\section*{Question}

I sputter TiN and set its thickness by the shutter-open time, aiming at $T=25$ nm. With each of two recipes I coated $n=30$ wafers for $t_0=20$ s. The rounded results, made up for this exercise, are the mean thickness $\bar y$ and the sample standard deviation $S$ (divisor $n-1$):

\begin{center}
\begin{tabular}{lcc}
Recipe & $\bar y$ (nm) & $S$ (nm) \\ \hline
A & 30.4 & 0.61 \\
B & 14.8 & 0.52
\end{tabular}
\end{center}

B scatters less, but Taguchi's two-step rule says to choose by signal-to-noise ratio and tune the time afterwards. Why? Which recipe and time minimise the mean squared thickness error, and how well do my data determine them?

\section*{Answer}

\textbf{Model.} Assume the thickness is $y=su$, where the time $s>0$ is freely adjustable and the deposition rate $u$ varies from wafer to wafer. Its mean $m>0$ and variance $v>0$ depend on the recipe but not on $s$. Define the signal-to-noise ratio $\eta=m^2/v$. Completing the square in the loss gives
\begin{equation}
L(s)=E(y-T)^2=s^2v+(sm-T)^2=(m^2+v)(s-s_*)^2+L_*,
\label{loss}
\end{equation}
with
\begin{equation}
s_*=\frac{Tm}{m^2+v},\qquad L_*=\frac{T^2}{1+\eta}.
\label{opt}
\end{equation}
The minimum $L_*$ depends on the recipe through $\eta$ alone and falls as $\eta$ rises. Maximising $\eta$ and then setting $s=s_*$ therefore minimises the loss over recipe and time together. The best mean thickness,
\begin{equation}
s_*m=\frac{Tm^2}{m^2+v}=T-\frac{T}{1+\eta},
\end{equation}
lies below target because shortening the time also reduces the variance $s^2v$.

\textbf{Inversion and errors.} Assume independent, normally distributed rates, and treat the data as free of gauge, timing and rounding errors. Unbiased estimates are
\begin{equation}
\hat m=\bar y/t_0,\qquad \hat v=S^2/t_0^2.
\end{equation}
By Cochran's theorem they are independent, and $(n-1)\hat v/v$ is chi-squared with $n-1$ degrees of freedom, hence of variance $2(n-1)$. The relative errors $a=\hat m/m-1$ and $b=\hat v/v-1$ thus have
\begin{equation}
\mathrm{Var}\,a=\frac{1}{n\eta},\qquad \mathrm{Var}\,b=\frac{2}{n-1}.
\end{equation}
To first order in $a$ and $b$, logarithmic differentiation of $\sqrt v$, $\eta$ and (\ref{opt}) gives $\delta\ln\sqrt v=b/2$ and
\begin{equation}
\delta\ln\eta=2a-b,\qquad
\delta\ln s_*=\frac{(1-\eta)a-b}{1+\eta},\qquad
\delta\ln L_*=-\frac{\eta\,\delta\ln\eta}{1+\eta}.
\end{equation}
Adding the independent contributions,
\begin{equation}
\mathrm{Var}(\delta\ln\eta)=\frac{4}{n\eta}+\frac{2}{n-1},
\end{equation}
\begin{equation}
\mathrm{Var}(\delta\ln s_*)=\frac{1}{(1+\eta)^2}\left[\frac{(\eta-1)^2}{n\eta}+\frac{2}{n-1}\right].
\end{equation}

\textbf{Results.} Inserting the estimates gives these model values and standard errors:

\begin{center}
\begin{tabular}{lcc}
 & A & B \\ \hline
$m$ (nm/s) & $1.5200\pm0.0056$ & $0.7400\pm0.0047$ \\
$\sqrt v$ (nm/s) & $0.030\pm0.004$ & $0.026\pm0.003$ \\
$\ln\eta$ & $7.82\pm0.26$ & $6.70\pm0.26$ \\
$s_*$ (s) & $16.44\pm0.06$ & $33.74\pm0.22$ \\
$L_*$ (nm$^2$) & $0.25\pm0.07$ & $0.77\pm0.20$
\end{tabular}
\end{center}

The difference $\ln\eta_A-\ln\eta_B=1.12\pm0.37$ favours A by 3.0 standard errors: choose A and open the shutter for 16.44 s. B needs a longer time, which magnifies its scatter beyond A's. For A, the optimal offset below target, 0.010 nm, is smaller than the 0.092 nm standard error of the tuned mean.

A's loss curve lies below B's when both are plotted against the mean thickness $sm$, which is varied through the time with $m$ and $v$ fixed at their estimates. Each curve touches its variance floor $s^2v=(sm)^2/\eta$ at the target $T=25$ nm and has its minimum just below that thickness. The larger $\eta$ gives A the lower floor, and so a minimum of 0.25 nm$^2$ against B's 0.77 nm$^2$.

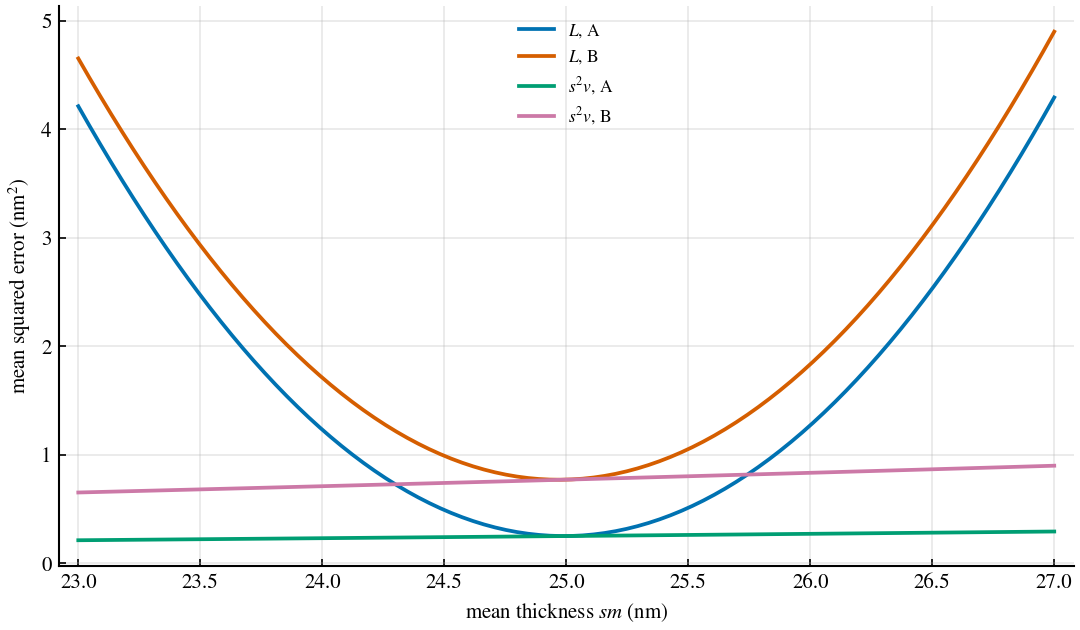

\textbf{Cost of estimating the time.} By (\ref{loss}) and (\ref{opt}), running at the estimate $\hat s$ instead of $s_*$ gives
\begin{equation}
\frac{L(\hat s)-L_*}{L_*}=\eta\left(\frac{\hat s}{s_*}-1\right)^2.
\end{equation}
To leading order its expectation is $\eta\,\mathrm{Var}(\delta\ln s_*)$, which tends to $1/n$ as $\eta\to\infty$. For A, the expected loss exceeds the minimum by 3.3\%.